# Can I put the total field of two counter-propagating pulses into the Volkov state of a C⁵⁺ photoelectron?

**Question**

I am modelling relativistic tunnelling ionisation of hydrogen-like C$^{5+}$ where two counter-propagating, circularly polarised laser pulses overlap. I treat the overlap as an unbounded monochromatic standing wave, with $\hbar=c=1$ and $k=\omega$:

$$\mathbf A(z,t)=A_0\sin\omega t\;\mathbf n(z),\qquad \mathbf n(z)=(\cos kz,\ \sin kz,\ 0).$$

The wavelength is 800 nm. The peak electric field is a fraction 0.5 of the field at which the top of the Coulomb barrier comes down to the 1s level. The electron appears at $z=0$ and $t=0$, at a field maximum, with zero kinetic momentum. I drop the Coulomb force after that.

The Volkov solution gives the current of a Dirac electron in a laser wave. May I insert the total $\mathbf A$ into it to find the momentum along the beams?

---

**Answer**

No. The Volkov solution requires a potential that depends on one null phase $\phi=k\cdot x$, and your potential depends on two. Inserting it anyway yields a drift along one beam. The correct longitudinal current is zero.

**Conventions.** The metric is $(+,-,-,-)$, the electron has charge $e<0$ and mass $m$, and $A^\mu=(0,\mathbf A)$. A hat means contraction with Dirac matrices, $\hat a=\gamma^\mu a_\mu$. The Dirac equation is $(i\hat\partial-e\hat A-m)\psi=0$, and free spinors obey $\hat p u=mu$, $\bar uu=2m$. The field strength parameter is $\eta=|e|A_0/m$.

## The wrong attempt

> **This attempt is wrong. Its result must not be used.**
>
> Let pulse 1 travel along $+z$, with $k_1=\omega(1,0,0,1)$. The total potential is transverse, so $k_1\cdot A=0$. Insert it into the Volkov state
>
> $$\psi=\Big[1+\frac{e\hat k_1\hat A}{2k_1\cdot p}\Big]u_p\,e^{iS},\qquad S=-p\cdot x-\int g\,d\phi,$$
>
> $$g=\frac{e\,p\cdot A}{k_1\cdot p}-\frac{e^2A^2}{2k_1\cdot p},\qquad \phi=k_1\cdot x .$$
>
> At the ion $\phi=\omega t$, so take $|\mathbf A|=A_0|\sin\phi|$. The electron starts at rest where $A=0$, so $p=(m,0,0,0)$. Then $p\cdot A=0$, $k_1\cdot p=\omega m$ and $A^2=-\mathbf A^2$. The current follows $\pi=p-eA+k_1g$, hence
>
> $$\pi_z=\frac{e^2\mathbf A^2}{2m}=\frac{m\eta^2}{2}\sin^2\phi .$$
>
> Along the path $dz/d\phi=\pi_z/(k_1\cdot\pi)=\pi_z/(\omega m)$. Integration over one period of $\phi$ gives
>
> $$\Delta z=\frac{\eta^2\lambda}{4}.$$
>
> Wrong answer: the photoelectron drifts along pulse 1 by 150 nm per period.

## The symptom

Rotate the whole arrangement by half a turn about the $x$ axis, so that $(x,y,z)\to(x,-y,-z)$. The rotated potential at $z'=-z$ points along $(\cos kz,-\sin kz,0)=\mathbf n(z')$. The field is therefore unchanged, while the two pulses have exchanged roles. An electron at rest at the origin is also unchanged. Its classical longitudinal momentum must satisfy $\pi_z=-\pi_z$, so it is zero.

The attempt violates this. Had it used $k_2=\omega(1,0,0,-1)$, it would have sent the same electron the other way.

The mass shell does not reveal the mistake. The attempted momentum satisfies

$$\pi^2=\Big(m+\frac{e^2\mathbf A^2}{2m}\Big)^2-e^2\mathbf A^2-\Big(\frac{e^2\mathbf A^2}{2m}\Big)^2=m^2 .$$

## The faulty line

The faulty line is "**take $|\mathbf A|=A_0|\sin\phi|$**". It replaces a function of $t$ by a function of $t-z$.

The Volkov current needs a phase with gradient $\partial_\mu S=-p_\mu-k_\mu g$. Mixed second derivatives of $S$ must agree, which requires

$$k_\mu\,\partial_\nu g=k_\nu\,\partial_\mu g .$$

So $\partial_\mu g$ must be parallel to $k_\mu$. With the actual potential, $g=e^2A_0^2\sin^2(\omega t)/(2\omega m)$, whose gradient has a time component and no $z$ component. It is not parallel to $k_1$, and no such $S$ exists.

The same test rules out a focused beam. If the beam travels along $z$ and $g$ varies across it, then $\partial_xg\neq0$ while $k_x=0$, and the condition fails.

Adding one Volkov exponent for each pulse does not repair the standing wave. The two pulses are

$$\mathbf A_{1}=\tfrac{A_0}{2}(\sin\phi_1,\cos\phi_1,0),\qquad \mathbf A_{2}=\tfrac{A_0}{2}(\sin\phi_2,-\cos\phi_2,0),$$

with $\phi_{1,2}=\omega t\mp kz$. For $p=(m,0,0,0)$ each contributes $g_i=e^2A_0^2/(8\omega m)$. The momentum $p-eA+k_1g_1+k_2g_2$ then has

$$\pi^2-m^2=\frac{e^2A_0^2}{2}\cos2\omega t+\frac{e^4A_0^4}{16m^2},$$

which does not vanish at all times. This version leaves the mass shell.

## The mended derivation, part 1: one plane wave

Let $A=A(\phi)$ with $\phi=k\cdot x$ and $k^2=k\cdot A=0$. Define

$$\Lambda=1+\frac{e\hat k\hat A}{2k\cdot p},\qquad \pi=p-eA+kg,\qquad g=\frac{e\,p\cdot A}{k\cdot p}-\frac{e^2A^2}{2k\cdot p}.$$

Now $g$ depends on $\phi$ alone, so $S=-p\cdot x-\int g\,d\phi$ exists and $-\partial_\mu S=p_\mu+k_\mu g$. The derivative of $\Lambda$ drops out, because it enters as $\hat k\hat k\,d\hat A/d\phi$ and $\hat k\hat k=k^2=0$. Acting on $\psi=\Lambda u_pe^{iS}$ leaves

$$(i\hat\partial-e\hat A-m)\psi=(\hat\pi-m)\Lambda u_p\,e^{iS}.$$

Two identities are needed:

$$\hat p\hat k\hat A-\hat k\hat A\hat p=2(k\cdot p)\hat A-2(p\cdot A)\hat k,\qquad \hat A\hat k\hat A=-A^2\hat k .$$

They give

$$\hat\pi\Lambda-\Lambda\hat p=-e\hat A+g\hat k+e\hat A-\frac{e\,p\cdot A}{k\cdot p}\hat k+\frac{e^2A^2}{2k\cdot p}\hat k=0 .$$

Hence $(\hat\pi-m)\Lambda u_p=\Lambda(\hat p-m)u_p=0$, and $\psi$ solves the Dirac equation.

For the current, use $\hat\pi\psi=m\psi$ and its adjoint $\bar\psi\hat\pi=m\bar\psi$:

$$\bar\psi\gamma^\mu\psi=\frac{1}{2m}\bar\psi(\hat\pi\gamma^\mu+\gamma^\mu\hat\pi)\psi=\frac{\pi^\mu}{m}\bar\psi\psi .$$

Since $\hat k\hat A=-\hat A\hat k$, the adjoint factor is $\bar\Lambda=1-e\hat k\hat A/(2k\cdot p)=\Lambda^{-1}$. So $\bar\psi\psi=\bar u_pu_p=2m$, and

$$\boxed{\bar\psi\gamma^\mu\psi=2\pi^\mu=2\Big[p-eA+k\Big(\frac{e\,p\cdot A}{k\cdot p}-\frac{e^2A^2}{2k\cdot p}\Big)\Big]^\mu}$$

When a pulse ends with $A=0$, then $\Lambda=1$ and $\pi=p$. A Volkov electron that entered from $A=0$ recovers its momentum and spinor, up to a phase.

A photoelectron born inside a single plane-wave pulse fixes $p$ at its birth. If it appears at rest where the potential is $\mathbf A_b$, the condition $\pi=(m,0,0,0)$ gives

$$\mathbf p_\perp=e\mathbf A_b,\qquad p_z=\frac{e^2\mathbf A_b^2}{2m}.$$

It keeps this momentum after the pulse. For birth at $\mathbf A_b=0$ it ends at rest.

## The mended derivation, part 2: your standing wave

**Classical force.** The transverse canonical momentum is conserved and starts at zero, so $\boldsymbol\pi_\perp=-e\mathbf A$. The magnetic field is

$$\mathbf B=\nabla\times\mathbf A=-k\mathbf A .$$

It is parallel to the transverse velocity. The longitudinal force $e(\mathbf v\times\mathbf B)_z$ vanishes, and an electron born at rest stays at its initial $z$.

**Dirac equation.** Take a state with zero transverse canonical momentum. In Hamiltonian form,

$$i\partial_t\psi=\big[\alpha_z(-i\partial_z)-eA_0\sin\omega t\,(\alpha_x\cos kz+\alpha_y\sin kz)+\beta m\big]\psi .$$

Let $\Sigma_i$ be the spin matrices, with $\alpha_i=\gamma_5\Sigma_i$. Rotate the spin axes along with the field by writing $\psi=e^{-ikz\Sigma_z/2}\chi(t)$. The field matrix becomes $\alpha_x$. The derivative gives $-\tfrac k2\alpha_z\Sigma_z=-\tfrac k2\gamma_5$. The result no longer contains $z$:

$$i\dot\chi=\Big[\beta m-eA_0\sin\omega t\;\alpha_x-\frac k2\gamma_5\Big]\chi .$$

The matrix $\Sigma_x$ commutes with every term, so its eigenvalue $s=\pm1$ is conserved. In that sector $\alpha_x=s\gamma_5$, and

$$i\dot\chi=\Big[\beta m-\Big(s\,eA_0\sin\omega t+\frac k2\Big)\gamma_5\Big]\chi .$$

**Longitudinal current.** The spin rotation commutes with $\alpha_z$, and $\alpha_z\Sigma_x=-\Sigma_x\alpha_z$. Therefore

$$\boxed{j_z=\psi^\dagger\alpha_z\psi=\chi^\dagger\alpha_z\chi=0}$$

at every $z$ and $t$. The mean longitudinal momentum is $-\tfrac k2\langle\Sigma_z\rangle$, which vanishes for the same reason. This state contains the momentum components $\pm k/2$, so "at rest" here means zero mean momentum.

**Energy.** The matrices $\beta$ and $\gamma_5$ anticommute and square to one. The positive instantaneous energy is

$$\mathcal E_s=\sqrt{m^2+\Big(eA_0\sin\omega t+\frac{sk}{2}\Big)^2}.$$

An electron prepared in this state at $t=0$ follows it by the adiabatic theorem. The coupling to negative energy divided by the squared gap is at most $\eta\hbar\omega/(4mc^2)$, here 6.56 × 10⁻⁷. The shift $k/2$ is 1.52 × 10⁻⁶ in units of $mc$. To leading order in $\hbar\omega/(mc^2)$,

$$\mathcal E=\sqrt{m^2+e^2A_0^2\sin^2\omega t}.$$

**Other spin directions.** To the same order, the two sectors have equal energies. With $\tan\theta=eA_0\sin\omega t/m$, their spinors in the $(\beta,\gamma_5)$ space are $v_s=(\cos\frac\theta2,\,-s\sin\frac\theta2)$. The interference part of $j_z$ is proportional to

$$v_+^{T}\begin{pmatrix}0&1\\1&0\end{pmatrix}v_-=\cos\frac\theta2\sin\frac\theta2-\sin\frac\theta2\cos\frac\theta2=0 .$$

The drift is thus absent for every initial spin direction at this order.

## Size of the error for C⁵⁺

First fix the field. In atomic units, a nonrelativistic electron in the potential of a fixed nucleus and a static field $F$ sees $-Z/x-Fx$ along the escape direction. The barrier top is $-2\sqrt{ZF}$. It meets the unshifted 1s level $-Z^2/2$ at

$$F_b=\frac{Z^3}{16}.$$

With $Z=6$ and the stated fraction 0.5, the peak field is 3.47 × 10¹² V/m. In SI units $\eta=|e|E_\text{peak}/(m\omega c)$, which gives $\eta=$ 0.865. The Keldysh parameter for this level is $Z\alpha/\eta=$ 0.0506, with $\alpha$ the fine-structure constant. It is smaller than 1, as the tunnelling picture requires.

The peak rows refer to $|\sin\phi|=1$ in the attempt and $|\sin\omega t|=1$ in the standing wave.

| Quantity | Misapplied Volkov state | Standing wave |
|---|---:|---:|
| Peak $\pi_z/(mc)$ | 0.374 | 0 |
| Mean $\pi_z/(mc)$ over a period of $\phi$ | 0.187 | 0 |
| Drift per period of $\phi$ (nm) | 150 | 0 |
| Tilt of peak momentum from the transverse plane (degrees) | 23.4 | 0 |
| Peak kinetic energy (keV) | 191 | 165 |

The tilt follows from $\pi_z/|\boldsymbol\pi_\perp|=\eta/2$ at the peak. The misapplied state carries the electron through one full wavelength in $4/\eta^2=$ 5.35 periods, while the correct mean position along the beams does not move.

The misapplied Volkov state carries the electron away from $z=0$ in steps, forwards with $k_1$ and backwards with $k_2$, whereas in the standing wave its mean position stays at $z=0$. The position is plotted over three periods at a wavelength of 800 nm and $\eta=$ 0.865; the phase is $k_1\cdot x$ or $k_2\cdot x$ for the two wrong curves and $\omega t$ for the correct one.

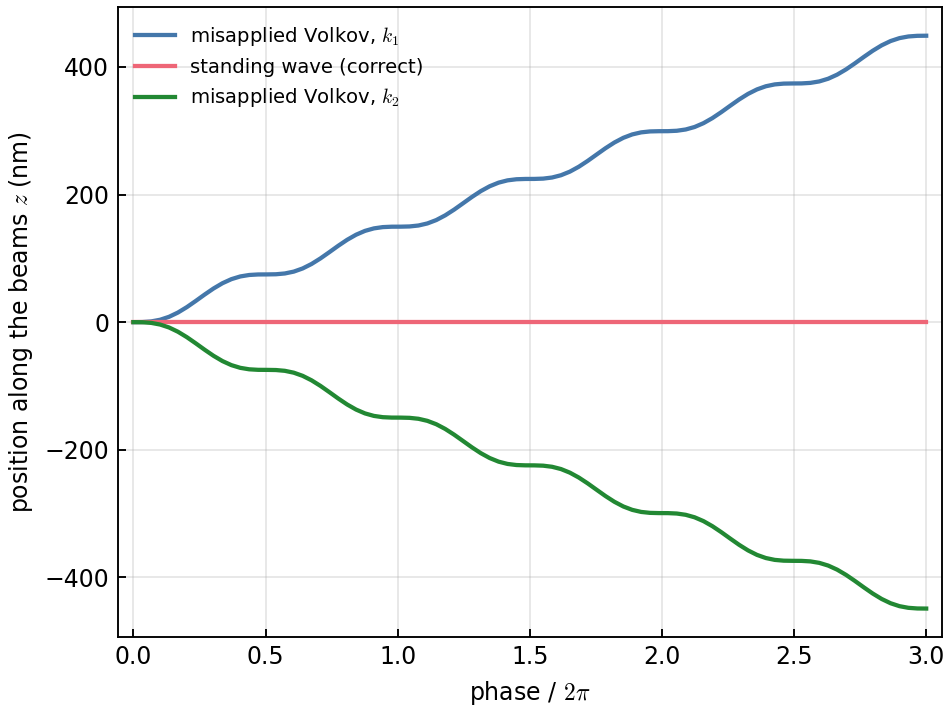

The peak kinetic energy is wrong as well. The ratio of the two values is

$$\frac{\eta^2/2}{\sqrt{1+\eta^2}-1}=\frac{\sqrt{1+\eta^2}+1}{2},$$

so the attempt overstates it by 16.1 percent. The longitudinal momentum is the larger failure: the attempt predicts a peak of 0.374 $mc$ where the standing wave gives zero.